Maximum entropy spectra and the classic choice of α

1. The problem and its conventions

The input is the Green's function G of one electron orbital, known at L imaginary times with statistical errors, such as the output of a Monte Carlo impurity solver. The unknown is the spectral function A(ω) ≥ 0, the density of states per orbital and spin for adding or removing an electron at energy ω. We derive the form of the maximum entropy estimate of A, and then an equation for the weight α that balances the entropy against the fit.

Energies ω are measured from the chemical potential, and β = 1/(k_B T). The imaginary time τ has the unit of inverse energy and runs from 0 to β, with the end values taken as limits from inside the interval. We choose the sign G(τ) = ⟨c(τ)c†(0)⟩, where c removes an electron from the orbital, so that G is positive. In thermal equilibrium the spectral representation is

G(τ) = ∫ K(τ,ω) A(ω) dω,   K(τ,ω) = exp(−τω)/[1 + exp(−βω)].   (1)

The kernel K(β,ω) is the Fermi function, so G(β) is the occupation of the orbital per spin. Since K(0,ω) + K(β,ω) = 1, the sum G(0) + G(β) equals the total weight of A. The data can therefore carry the normalisation, and we impose no separate constraint on it.

Below, ᵀ marks a transpose, a dot a scalar product, Tr a trace and I a unit matrix. The symbol diag(a) is the diagonal matrix with entries a_j. A prime means d/dα.

2. Three premises

Premise 1: the grid. The spectrum lies in a finite energy window, divided into N cells with nodes ω_j and widths Δ_j. The unknowns are the cell weights a_j = A(ω_j)Δ_j. Equation (1) becomes the matrix product Ka, where K is now the L × N matrix with entries K(τ_l,ω_j).

Premise 2: the errors. The data vector G differs from Ka by Gaussian errors of zero mean and known, positive definite covariance C. The probability density of the data for a given spectrum is then exp(−χ²/2)/Z_L, with Z_L = (2π)^(L/2) √(det C) and

χ² = (Ka − G)ᵀ C⁻¹ (Ka − G) = |Ra − g|².   (2)

Here R = C^(−1/2) K and g = C^(−1/2) G are the kernel and the data in units of the noise. We write r_j for column j of R.

For N > L there are at least N − L independent vectors z with Kz = 0. Two spectra a and a + z have the same χ², so the fit cannot choose between them. The third premise supplies the choice.

Premise 3: the prior. A default model m(ω) > 0 is given, with cell weights m_j = m(ω_j)Δ_j. The entropy is S = ∫ [A − m − A ln(A/m)] dω, which on the grid reads

S = Σ_j [a_j − m_j − a_j ln(a_j/m_j)].   (3)

Its derivatives are

∂S/∂a_j = −ln(a_j/m_j),   ∂²S/∂a_j∂a_k = −δ_jk/a_j.   (4)

Each term of (3) is thus concave, with zero value and zero slope at a_j = m_j. Hence S ≤ 0, and S vanishes at a = m and nowhere else. For a given α > 0 we take the prior probability of a spectrum to be

exp(αS) Π_j (da_j/√a_j) / Z_S(α),   (5)

where Z_S normalises it. The measure da_j/√a_j is part of the premise. It is uniform in the variables x_j = 2√a_j, because dx_j = da_j/√a_j.

By Bayes' theorem the posterior is proportional to the prior times the density of the data. As a density in the variables x_j it is proportional to exp(Q), with

Q = αS − χ²/2.   (6)

The maximum entropy estimate is defined as the spectrum that maximises Q.

3. Q has one maximum, at which every weight is positive

From (2) and (4), the matrix of second derivatives of Q with respect to the a_j is −α diag(1/a) − RᵀR. The first part is negative definite and the second negative semidefinite, so Q is strictly concave.

With a ln a continued to 0 at a = 0, Q is continuous on the region where all a_j ≥ 0. It tends to −∞ when any weight grows without bound, because S does so and χ² ≥ 0. A maximum therefore exists, and strict concavity makes it unique.

The maximum cannot have an empty cell. Raising a weight from 0 to a small ε increases αS by a leading amount αε ln(1/ε), while all other changes in Q are of order ε. For small enough ε the logarithm wins and Q increases. At the maximum, then, every a_j is positive and the gradient of Q vanishes.

4. The logarithm lies in the singular space

Let ln(a/m) denote the vector with components ln(a_j/m_j). By (2) and (4), a vanishing gradient means

α ln(a/m) = Kᵀ C⁻¹ (G − Ka) = Rᵀ(g − Ra).   (7)

Let s be the rank of K, so that s ≤ L. The singular value decomposition is K = UΞVᵀ. The diagonal s × s matrix Ξ holds the positive singular values ξ_k. The L × s matrix U and the N × s matrix V have orthonormal columns. The span of the columns of V is called the singular space of the kernel.

Inserting Kᵀ = VΞUᵀ into (7) puts a factor V in front of the whole right side. Whatever the data, ln(a/m) is therefore a combination of the columns of V:

ln(a/m) = Vu,   that is,   a_j = m_j exp(Σ_k V_jk u_k).   (8)

Multiplying (7) by Vᵀ and using VᵀV = I gives the equations for the coefficients:

αu = ΞUᵀC⁻¹(G − Ka),   with a given by (8).   (9)

This is the first result. The N unknown weights are replaced by s unknown coefficients, and s does not exceed the number of data however fine the grid is. No singular value has been discarded in the derivation.

Two consequences follow. First, if Kz = 0 then Vᵀz = 0, so z·ln(a/m) = 0. The logarithm of the ratio to the default model has no component along a direction that the data cannot see.

Second, component k of (9) reads αu_k = ξ_k (C^(−1/2)U_k)·(g − Ra), where U_k is column k of U. Let σ_min² be the smallest eigenvalue of C. The first vector in the product has a length of at most 1/σ_min, and the second has length √χ². The Cauchy–Schwarz inequality gives

|u_k| ≤ ξ_k √χ²/(ασ_min).

At a given α and misfit, a small singular value thus bounds its own coefficient in proportion to ξ_k. Solving Ka = G directly would instead divide the corresponding component of the data, with its error, by ξ_k.

5. Finding the solution at a given α

The matrix C^(−1/2) is invertible, so the vectors Rᵀb, with b any vector of L components, fill the same singular space. This gives coordinates that need no decomposition. Define b = (g − Ra)/α, the residual divided by α. Equation (7) then becomes the pair

a_j(b) = m_j exp(r_j·b),   (10)

F(b) = αb + Ra(b) − g = 0.   (11)

Conversely, any root of (11) satisfies (7), so (11) has one root and it gives the maximum. Since ∂a_j/∂b = a_j r_j, the Jacobian of F is αI + M, where

M = R diag(a) Rᵀ = Σ_j a_j r_j r_jᵀ.   (12)

This L × L matrix is symmetric and positive semidefinite, so αI + M is invertible for α > 0. A Newton step of length t is

b → b − t (αI + M)⁻¹ F(b).   (13)

Along this step the derivative of |F|² at t = 0 is −2|F|². A short enough step therefore lowers |F| unless F is already zero. By (10), each iterate is a positive spectrum.

At the solution, (2), (3), (10) and (11) give χ² = α²|b|² and S = Σ_j (a_j − m_j) − b·Ra.

Because the Jacobian is invertible, the implicit function theorem makes the solution a smooth function of α. Differentiating (11) gives b + (αI + M)b′ = 0, and differentiating (10) gives the change of the weights:

b′ = −(αI + M)⁻¹ b,   a_j′ = a_j (r_j·b′).   (14)

It follows from (4), (10) and (14) that

S′ = −Σ_j (r_j·b) a_j′ = −b·Mb′ = b·M(αI + M)⁻¹b ≥ 0.

The gradient of Q vanishes at the solution, so αS′ − (χ²)′/2 = 0, and (χ²)′ ≥ 0 as well. Raising α thus moves the entropy toward that of the default model and gives up some of the fit. A further criterion is needed to select one member of this family of spectra.

6. The evidence for α

The evidence is the probability density of the data for a given α, with the spectrum integrated out. Our criterion is to take the α under which the observed data are most probable. From Premises 2 and 3,

p(G|α) = ∫ exp(Q) Π_j dx_j / [Z_L Z_S(α)],   Z_S(α) = ∫ exp(αS) Π_j dx_j.   (15)

Premise 4: Gaussian integrals. In each of the two integrals in (15), the exponent is replaced by its second-order expansion in x about its own maximum, and each x_j is integrated over the whole real axis. We write E(α) for the evidence defined in this way.

To expand Q, note that a_j = x_j²/4, so da_j/dx_j = √a_j and d²a_j/dx_j² = 1/2. The chain rule gives

∂²Q/∂x_j∂x_k = √a_j (∂²Q/∂a_j∂a_k) √a_k + (1/2) δ_jk ∂Q/∂a_j.

The last term vanishes at the maximum. In the first term, the two square roots turn −α diag(1/a) into −αI. The matrix of second derivatives is therefore −(αI + Λ), with

Λ = diag(√a) Kᵀ C⁻¹ K diag(√a).   (16)

This is the grid form of the operator √A KᵀC⁻¹K √A, evaluated at the solution. Call its eigenvalues λ_i.

Put B = R diag(√a). Then Λ = BᵀB and M = BBᵀ. If BᵀBv = λv with λ > 0, then Bv is nonzero and BBᵀ(Bv) = λBv, and the same argument holds in the other direction. So Λ and M have the same positive eigenvalues. There are s of them, because B has the rank of K, and all other eigenvalues are zero.

Now rotate to the eigenvectors of Λ. The integral over exp(Q) splits into N one-dimensional Gaussian integrals, each equal to √[2π/(α + λ_i)]. With Q_max the value of Q at its maximum, the integral is

exp(Q_max) Π_i √[2π/(α + λ_i)].

For Z_S the exponent αS has its maximum at a = m, where its value is zero and its matrix of second derivatives in x is −αI. Hence Z_S = (2π/α)^(N/2). The factors 2π cancel in the ratio, and

ln E = Q_max + (1/2) Σ_i ln[α/(α + λ_i)] − ln Z_L.   (17)

A zero eigenvalue contributes ln 1 = 0. The sum can thus be taken over the L eigenvalues of M, and it equals L ln α − ln det(αI + M).

7. The classic equation

We differentiate (17) term by term. The constant Z_L does not depend on α. The maximum Q_max depends on α both explicitly and through the solution a, but the second dependence is multiplied by the gradient of Q, which is zero. Therefore

dQ_max/dα = S.

For the determinant we use Jacobi's formula: the derivative of ln det X is Tr(X⁻¹X′) for an invertible matrix X. It gives

d/dα [L ln α − ln det(αI + M)] = L/α − Tr[(αI + M)⁻¹] − Tr[(αI + M)⁻¹M′].

The first two terms on the right combine to Σ_i [1/α − 1/(α + λ_i)], which is (1/α) Σ_i λ_i/(α + λ_i). Collecting the pieces and multiplying by 2α, we obtain

2α d(ln E)/dα = 2αS + Γ − D,   (18)

where

Γ = Σ_i λ_i/(α + λ_i),   D = α Tr[(αI + M)⁻¹M′].   (19)

The term D comes from the drift of the eigenvalues, which depend on α through the spectrum. A maximum of E at finite α satisfies −2αS = Γ − D.

Premise 5: fixed eigenvalues. In differentiating the evidence, the λ_i are held at their values for the current solution. This removes D from (18).

Setting the remaining slope to zero gives the second result, the classic choice of α:

−2αS = Σ_i λ_i/(α + λ_i).   (20)

Both S and the λ_i in (20) belong to the maximum entropy spectrum at that same α. Equations (11) and (20) must therefore be solved together. One way is to alternate the Newton step (13) with the replacement α → Γ/(−2S), since a fixed point of this alternation satisfies both equations.

Equations (8) to (14) rest on Premises 1 to 3. Equation (18) needs Premise 4 in addition, and (20) needs all five.

8. What Γ and D measure

Change the data by a small δg at fixed α. From (11), (αI + M)δb = δg, and from (10) the fitted data Ra change by Mδb. Hence

δ(Ra) = M(αI + M)⁻¹ δg.

Along an eigenvector of M, the fit follows the fraction λ_i/(α + λ_i) of a change in the data. This fraction exceeds one half when λ_i > α and tends to zero as λ_i/α does. Its sum Γ thus counts the combinations of data that the fit follows, and 0 < Γ < s. Equation (20) assigns one unit of −2αS to each such combination.

To interpret D, differentiate (12) to get M′ = Σ_j a_j′ r_j r_jᵀ, and define

h_j = a_j r_j·(αI + M)⁻¹r_j ≥ 0.

These numbers add up to Tr[(αI + M)⁻¹M] = Γ. Inserting M′ into (19) gives

D = Σ_j h_j (d ln a_j/d ln α),   with   d ln a_j/d ln α = −α r_j·(αI + M)⁻¹b,   (21)

where the second formula comes from (14). So D/Γ is a weighted mean of the logarithmic sensitivities of the cell weights to α, and its magnitude cannot exceed the largest of their magnitudes. Equation (21) uses quantities already known at the solution, so the term removed by Premise 5 can be evaluated in any given case.

9. A check that can be done by hand

Replace S by its quadratic expansion −Σ_j (a_j − m_j)²/(2m_j), take a uniform measure in a, and let the weights range over all real values. In this simplified model the evidence follows from adding variances, without Premises 4 and 5.

The prior makes each a_j − m_j an independent Gaussian variable of variance m_j/α. The vector d = g − Rm is the sum of R(a − m) and noise of unit covariance. It is therefore Gaussian with covariance I + M₀/α, where M₀ = R diag(m) Rᵀ. In this section the λ_i are the eigenvalues of M₀, which do not depend on α. The components d_i along its eigenvectors are independent, with variances 1 + λ_i/α, so

ln E = −(1/2) Σ_i [αd_i²/(α + λ_i) + ln(1 + λ_i/α)] + constant.

Differentiation gives

2α d(ln E)/dα = −Σ_i αλ_i d_i²/(α + λ_i)² + Σ_i λ_i/(α + λ_i).   (22)

Now maximise Q in the same model. A vanishing gradient gives a_j − m_j = m_j (r_j·b), with b = (g − Ra)/α as before. Then αb = d − M₀b, so b_i = d_i/(α + λ_i), and

−2S = b·M₀b = Σ_i λ_i d_i²/(α + λ_i)².

The right side of (22) is thus 2αS + Γ, in agreement with (18) for D = 0.

For a single datum, (20) reduces to αd² = α + λ, so α = λ/(d² − 1) when d² > 1. When d² ≤ 1, the slope (22) is positive at every finite α. The evidence then rises as α → ∞, and the estimate tends to the default model. In this case a finite α requires the datum to differ from the prediction of the default model by more than one standard deviation.

The simplified model also gives the misfit to expect. Averaging χ² = α² Σ_i d_i²/(α + λ_i)² over data generated with the same α yields Σ_i α/(α + λ_i) = L − Γ. Each combination of data that the fit follows lowers the mean χ² by one.

10. Numerical illustration: a model t2g spectrum

We take a model of a conducting oxide layer of the SrVO3 kind, with three equivalent t2g orbitals, at β = 40 eV⁻¹, or T = 290 K. The spectrum, grid, default model and noise are all assumed, so the results are those of the model and not of the material.

The assumed window runs from −4 eV to +4 eV and has N = 40 cells. Their edges lie at w sinh(κn) for the integers n from −20 to 20, and their nodes at the half-integer values of n. The assumed scale w = 0.15 eV fixes κ = 0.199. The default model is flat with unit total weight, so m = 0.125 eV⁻¹.

The test spectrum of one orbital is a sum of three Gaussian peaks, each normalised on the grid to its assumed weight:

Lower Hubbard band: weight 0.06, centre −1.5 eV, standard deviation 0.5 eV
Quasiparticle peak: weight 0.5, centre 0.2 eV, standard deviation 0.25 eV
Upper Hubbard band: weight 0.44, centre 2.5 eV, standard deviation 0.7 eV

With three orbitals and two spins, this spectrum holds 1.01 electrons.

We use L = 9 times, τ_l = βl³/[l³ + (8 − l)³] for l = 0 to 8. The covariance is C = σ²I, with an assumed σ = 0.001. The made-up readings are the values of Ka for the test spectrum plus an offset (−1)^l σ:

l    τ_l in eV⁻¹    G_l
0    0    0.8332
1    0.116    0.7091
2    1.429    0.2893
3    7.105    0.0977
4    20.000    0.0458
5    32.895    0.0557
6    38.571    0.1004
7    39.884    0.1556
8    40.000    0.1688

The iteration starts from b = 0, which is the default model and has χ² = 4.26 × 10⁵, and from an assumed starting value α = 5. The first four steps (13) have lengths t = 1/5, 2/5, 3/5 and 4/5, and the later ones have t = 1. From the seventh step on, α is replaced by Γ/(−2S) before each step. After 22 steps,

α = 7.521,   S = −0.5896,   χ² = 0.00763.

The eigenvalues of M at this solution, and their contributions to Γ, are:

i    λ_i    λ_i/(α + λ_i)
1    1.53 × 10⁶    1.0000
2    3.52 × 10⁵    1.0000
3    9.79 × 10⁴    0.9999
4    2.65 × 10⁴    0.9997
5    9830    0.9992
6    2640    0.9972
7    789    0.9906
8    296    0.9753
9    73.3    0.9069

The last column adds up to Γ = 8.869, and −2αS = 8.869, so (20) is satisfied. The slope 2αS + Γ passes from positive to negative as α increases through this value, which is the sign change of a maximum. Equation (21) gives D = −0.0055 for the term removed by Premise 5. Its magnitude is 0.062 percent of Γ.

All nine eigenvalues are positive, so s = 9. The vector ln(a/m) has 40 components but is confined to a space of 9 dimensions. At six of the nodes, the test spectrum and the estimate A = a_j/Δ_j are:

ω in eV    test spectrum in eV⁻¹    estimate in eV⁻¹
-1.63    0.046    0.012
-0.73    0.015    0.034
0.01    0.607    0.672
0.20    0.798    0.716
1.09    0.035    0.139
2.43    0.252    0.119

The total weight of the estimate is 1.0020, obtained from the data without a normalisation constraint.

Compared with the test spectrum, the estimate reproduces the quasiparticle peak fairly well, but it is too low at the centres of both Hubbard bands and too high in the minima between the peaks. The plot shows the estimate at every node, for β = 40 eV⁻¹, σ = 0.001 and the classic α = 7.521, together with the test spectrum and the flat default model. The differences remain although the estimate fits the nine readings with χ² = 0.00763.

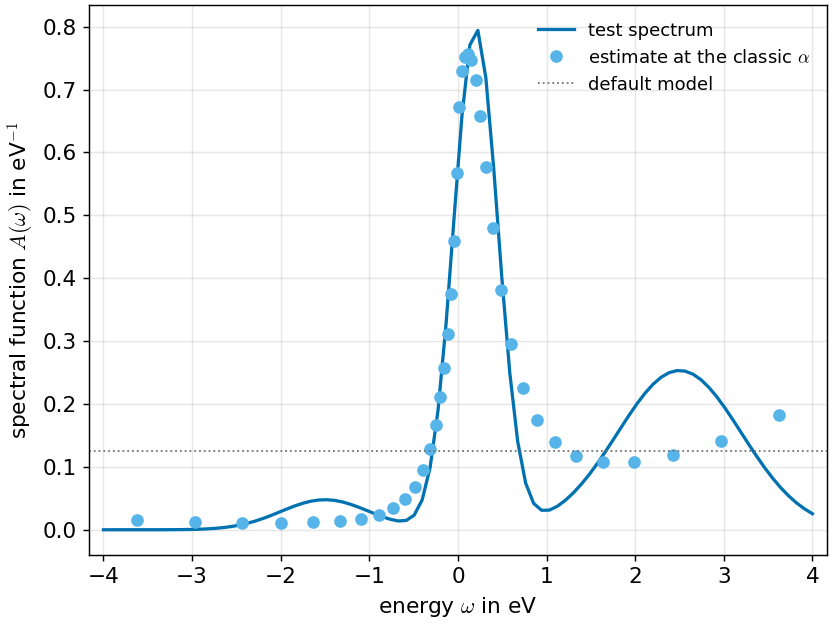

The test spectrum itself has χ² = 9, because each of the nine readings is offset by one standard deviation, and its entropy is S = −0.726. At the classic α this gives Q = −9.96, below the value Q_max = −4.44 of the estimate. Given these nine readings and the flat default model, the posterior density in the variables x_j is therefore higher at the estimate than at the spectrum that generated the data.